## Appendix: Barrier-step time that cancels inherited dishing

### A.1 Geometry and sign convention

Parallel cobalt lines lie in an oxide layer. At time $t=0$ the titanium nitride on the oxide between the lines has just been cleared, so the exposed surface consists of cobalt and oxide. The lines occupy the area fraction $\rho$ of the surface, with $0<\rho<1$, and the oxide occupies $1-\rho$. The nitride edges that remain at the sidewalls are assigned zero area.

Each material has a flat top. Let $z_m$ be the height of the metal and $z_o$ the height of the oxide, both measured upward from a fixed plane in the wafer. The dishing is

$$d=z_o-z_m. \tag{A1}$$

A positive $d$ is a dish, in which the metal lies below the oxide. A negative $d$ is a protrusion of the metal. The dish inherited from the preceding steps is $d(0)=d_0>0$, measured from the newly exposed oxide surface. The quantity sought is the time $t_0$ at which $d=0$.

### A.2 Premises on removal and pad contact

**Removal.** Preston's law holds for each material at constant sliding speed: the removal rate is proportional to the local pressure. Let $P$ be the mean pressure on the wafer, and let $r_m$ and $r_o$ be the removal rates of unpatterned metal and oxide at that pressure. Under local pressures $p_m$ and $p_o$ the rates are then

$$R_m=r_m\frac{p_m}{P},\qquad R_o=r_o\frac{p_o}{P}. \tag{A2}$$

The slurry removes oxide faster than metal, so $0<r_m<r_o$.

**Pad.** The pad acts as an elastic foundation of stiffness $k$, defined as pressure per unit compression. If its undeformed face would lie at height $z_p$, the compression over material $i$ is $z_i-z_p$, and

$$p_i=k\,(z_i-z_p)\quad\text{for } z_i\ge z_p,\qquad p_i=0\quad\text{for } z_i<z_p. \tag{A3}$$

The same $z_p$ applies to both materials.

**Load.** The pad adjusts its height so that the local pressures carry the applied load at each instant:

$$\rho\,p_m+(1-\rho)\,p_o=P. \tag{A4}$$

The quantities $P$, $k$, $\rho$, $r_m$ and $r_o$ are constant during the step.

### A.3 Division of the pressure

Suppose first that the pad touches both materials. Subtracting the two forms of (A3) eliminates the pad height:

$$p_o-p_m=k\,(z_o-z_m)=kd. \tag{A5}$$

Inserting $p_m=p_o-kd$ into (A4) gives $p_o-\rho kd=P$. The pressure on the oxide follows from this, and the pressure on the metal then follows from (A5):

$$p_o=P+\rho kd,\qquad p_m=P-(1-\rho)kd. \tag{A6}$$

A dish thus shifts load from the metal to the oxide. Define the length

$$\ell=\frac{P}{k}, \tag{A7}$$

which is the pad compression on a level surface. Equation (A6) becomes

$$\frac{p_o}{P}=1+\rho\frac{d}{\ell},\qquad \frac{p_m}{P}=1-(1-\rho)\frac{d}{\ell}. \tag{A8}$$

Both pressures are non-negative when

$$-\frac{\ell}{\rho}\le d\le d_c,\qquad d_c=\frac{\ell}{1-\rho}. \tag{A9}$$

Sections A.4 to A.7 take $d_0\le d_c$. Section A.8 treats a deeper dish.

### A.4 Equation for the dishing

Removal lowers each surface, so $\dot z_m=-R_m$ and $\dot z_o=-R_o$. Differentiating (A1) gives

$$\frac{\mathrm{d}d}{\mathrm{d}t}=R_m-R_o. \tag{A10}$$

With (A2) and (A8) this is

$$\frac{\mathrm{d}d}{\mathrm{d}t}=r_m\left[1-(1-\rho)\frac{d}{\ell}\right]-r_o\left[1+\rho\frac{d}{\ell}\right]. \tag{A11}$$

Collecting the terms proportional to $d$ produces the weighted rate

$$\tilde r=(1-\rho)\,r_m+\rho\,r_o, \tag{A12}$$

in which each removal rate is weighted by the area fraction of the other material. Equation (A11) then reads

$$\frac{\mathrm{d}d}{\mathrm{d}t}=-(r_o-r_m)-\frac{\tilde r}{\ell}\,d. \tag{A13}$$

Define the relaxation time and the steady protrusion by

$$\tau=\frac{\ell}{\tilde r},\qquad d_p=\frac{\ell\,(r_o-r_m)}{\tilde r}=\tau\,(r_o-r_m). \tag{A14}$$

Both are positive because $r_o>r_m>0$. Substitution into (A13) gives

$$\frac{\mathrm{d}d}{\mathrm{d}t}=-\frac{d+d_p}{\tau}. \tag{A15}$$

The right side vanishes at $d=-d_p$. The steady dishing is therefore negative, and $d_p$ is the height by which the metal finally stands above the oxide.

### A.5 Solution and levelling time

Let $u=d+d_p$. Since $d_p$ is constant, (A15) becomes $\dot u=-u/\tau$. Hence

$$\frac{\mathrm{d}}{\mathrm{d}t}\left(u\,e^{t/\tau}\right)=\left(\dot u+\frac{u}{\tau}\right)e^{t/\tau}=0, \tag{A16}$$

and $u\,e^{t/\tau}$ keeps its initial value $d_0+d_p$. The dishing is

$$d(t)=-d_p+(d_0+d_p)\,e^{-t/\tau}. \tag{A17}$$

This function falls steadily from $d_0$ towards $-d_p$. The contact assumption must hold along the whole path. Its upper bound holds because $d\le d_0\le d_c$. For its lower bound, (A12) and (A14) give

$$\frac{\ell}{\rho}-d_p=\frac{\ell}{\rho\tilde r}\left[\tilde r-\rho(r_o-r_m)\right]=\frac{\ell\,r_m}{\rho\,\tilde r}>0. \tag{A18}$$

Thus $d>-d_p>-\ell/\rho$, and the pad keeps touching both materials.

Setting $d(t_0)=0$ in (A17) gives $e^{t_0/\tau}=(d_0+d_p)/d_p$. Taking the logarithm yields

$$\boxed{\,t_0=\tau\ln\left(1+\frac{d_0}{d_p}\right)\,} \tag{A19}$$

or, in terms of the original parameters,

$$t_0=\frac{\ell}{\tilde r}\ln\left[1+\frac{\tilde r\,d_0}{\ell\,(r_o-r_m)}\right]. \tag{A20}$$

Because $d(t)$ decreases strictly, it crosses zero once. For $t>t_0$ the metal protrudes.

The condition $r_o>r_m$ is essential to the crossing. If instead $r_m\ge r_o$, (A13) has the steady value $d_s=\ell(r_m-r_o)/\tilde r\ge0$, and its solution is

$$d(t)=d_s\left(1-e^{-t/\tau}\right)+d_0\,e^{-t/\tau}. \tag{A21}$$

The first term is non-negative and the second is positive, so the dish does not reach zero at any finite time.

### A.6 Bounds and the soft-pad limit

By (A15), the dish closes at the speed $(d+d_p)/\tau$. At the start this speed is $(d_0+d_p)/\tau$. At the level surface it is $d_p/\tau=r_o-r_m$, the difference of the unpatterned rates. The speed decreases between these two values, and the distance to be closed is $d_0$. Therefore

$$\frac{\tau d_0}{d_0+d_p}<t_0<t_b,\qquad t_b=\frac{d_0}{r_o-r_m}. \tag{A22}$$

The upper bound $t_b$ is the time obtained when both materials are assigned the mean pressure throughout. It exceeds $t_0$ because a dish raises the pressure on the oxide and lowers that on the metal.

In the limit $k\to0$ at fixed $P$, the length $\ell$ grows without bound. The argument of the logarithm in (A20) tends to 1, and $\ln(1+x)/x\to1$ for $x\to0$ gives

$$\lim_{\ell\to\infty}t_0=\frac{d_0}{r_o-r_m}=t_b. \tag{A23}$$

A step run for $t_b$ at finite $\ell$ passes the level condition. Since $t_b/\tau=d_0/d_p$, its final protrusion is

$$-d(t_b)=d_p-(d_0+d_p)\,e^{-d_0/d_p}. \tag{A24}$$

### A.7 Material loss and timing tolerance

The oxide thickness removed up to $t_0$ is the integral of $R_o$:

$$E_o=r_o\int_0^{t_0}\left(1+\rho\frac{d}{\ell}\right)\mathrm{d}t. \tag{A25}$$

Integrating (A15) from $0$ to $t_0$ gives $-d_0=-\left(\int_0^{t_0}d\,\mathrm{d}t+d_pt_0\right)/\tau$, so

$$\int_0^{t_0}d\,\mathrm{d}t=\tau d_0-d_pt_0. \tag{A26}$$

Inserting this into (A25), with $\tau/\ell=1/\tilde r$ and, from (A18), $1-\rho d_p/\ell=r_m/\tilde r$, yields

$$E_o=\frac{r_o}{\tilde r}\left(r_mt_0+\rho d_0\right). \tag{A27}$$

Integrating (A10) over the same interval gives $-d_0=E_m-E_o$, where $E_m$ is the metal thickness removed. Hence

$$E_m=E_o-d_0. \tag{A28}$$

Levelling thus removes more oxide than metal, by the depth of the inherited dish.

Now let the final surface be accepted when $|d|\le\delta$, with $\delta<d_0$ and $\delta<d_p$. Solving (A17) for $d=+\delta$ and $d=-\delta$ gives the beginning and end of the permitted interval:

$$t_1=\tau\ln\frac{d_0+d_p}{d_p+\delta},\qquad t_2=\tau\ln\frac{d_0+d_p}{d_p-\delta}. \tag{A29}$$

Its width is

$$t_2-t_1=\tau\ln\frac{d_p+\delta}{d_p-\delta}=2\tau\,\operatorname{artanh}\frac{\delta}{d_p}. \tag{A30}$$

The inherited depth cancels from this width, although it sets the position of the interval.

An error in the inherited depth has a separate effect. Suppose the step is timed for $d_0$ but the true initial dish is $d_0+\varepsilon$, with $0<d_0+\varepsilon\le d_c$. By (A17), the dishing at $t_0$ is

$$d(t_0)=\varepsilon\,e^{-t_0/\tau}=\varepsilon\,\frac{d_p}{d_0+d_p}. \tag{A31}$$

The fraction is smaller than 1, so the step reduces the error in depth.

### A.8 Inherited dish beyond pad contact

For $d>d_c$, (A6) would require a negative pressure on the metal. The pad therefore touches the oxide alone. With $p_m=0$, (A4) gives $p_o=P/(1-\rho)$, and the dishing obeys

$$\frac{\mathrm{d}d}{\mathrm{d}t}=-\frac{r_o}{1-\rho}. \tag{A32}$$

The oxide compresses the pad by $p_o/k=\ell/(1-\rho)=d_c$. Since $d>d_c$, the metal lies below the pad face, as (A3) requires for zero pressure.

The depth falls linearly from $d_0$ to $d_c$ in the time $(1-\rho)(d_0-d_c)/r_o$. From then on (A17) applies with $d_c$ as its initial depth. The total levelling time is

$$t_0=\frac{(1-\rho)(d_0-d_c)}{r_o}+\tau\ln\left(1+\frac{d_c}{d_p}\right),\qquad d_0>d_c. \tag{A33}$$

The definitions of $d_c$, $d_p$ and $\tilde r$ simplify the logarithm's argument to

$$1+\frac{d_c}{d_p}=\frac{r_o}{(1-\rho)(r_o-r_m)}. \tag{A34}$$

At $d_0=d_c$ the first term of (A33) vanishes, and the result joins (A19) continuously.

### A.9 Numerical illustration: cobalt and oxide after nitride clearing

Consider a model cobalt–oxide surface with metal area fraction $\rho=$ 0.4 and inherited dish $d_0=$ 15 nm. The mean pressure is 10 kPa. The unpatterned removal rates are assumed to be $r_m=$ 0.4 nm/s for cobalt and $r_o=$ 1.0 nm/s for oxide, and the pad stiffness is assumed to be $k=$ 0.2 kPa/nm. The results below belong to this model.

**Contact.** Equation (A7) gives $\ell=$ 50 nm, and (A9) gives $d_c=$ 83.3 nm. The inherited dish is shallower than $d_c$, so (A19) applies.

**Relaxation.** The weighted rate (A12) is $\tilde r=$ 0.640 nm/s. From (A14),

- the relaxation time is $\tau=$ 78.1 s;
- the steady protrusion is $d_p=$ 46.9 nm, so the steady dishing is −46.9 nm.

**Levelling time.** The ratio $d_0/d_p$ is 0.320. Equation (A19) gives

$t_0=$ 21.7 s.

**Comparison with the mean-pressure estimate.** The bound in (A22) is $t_b=$ 25 s. By (A24), a step of that duration leaves the cobalt protruding by 1.94 nm.

The levelling time $t_0$ falls further below the mean-pressure estimate $t_b$ as the inherited dish deepens, and beyond $d_c=$ 83.3 nm it rises along a straight line. Both times are plotted against $d_0$ for $\rho=$ 0.4, $P=$ 10 kPa, $k=$ 0.2 kPa/nm, $r_m=$ 0.4 nm/s and $r_o=$ 1.0 nm/s, with $t_0$ taken from (A19) up to $d_c$ and from (A33) beyond it.

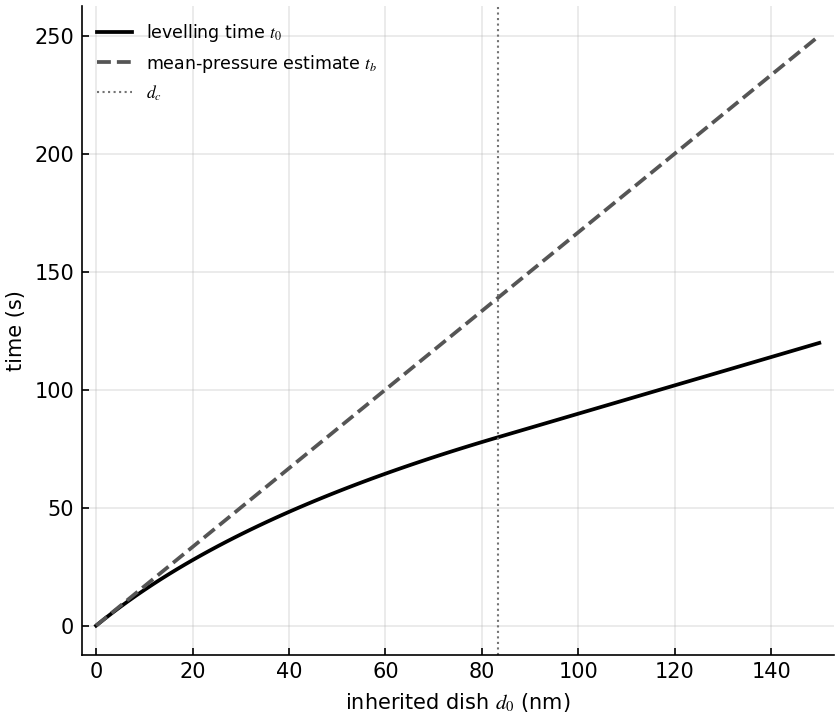

**Material loss.** By (A27) and (A28), levelling removes 22.9 nm of oxide and 7.93 nm of cobalt. Their difference is the inherited 15 nm.

**Timing.** For a permitted step of $\delta=$ 1 nm in either direction, (A29) places the end of polishing between 20.0 s and 23.4 s, an interval of 3.33 s. The time $t_b$ lies beyond this interval. The barrier step in this model is therefore stopped at $t_0=$ 21.7 s after nitride clearing to leave cobalt and oxide level.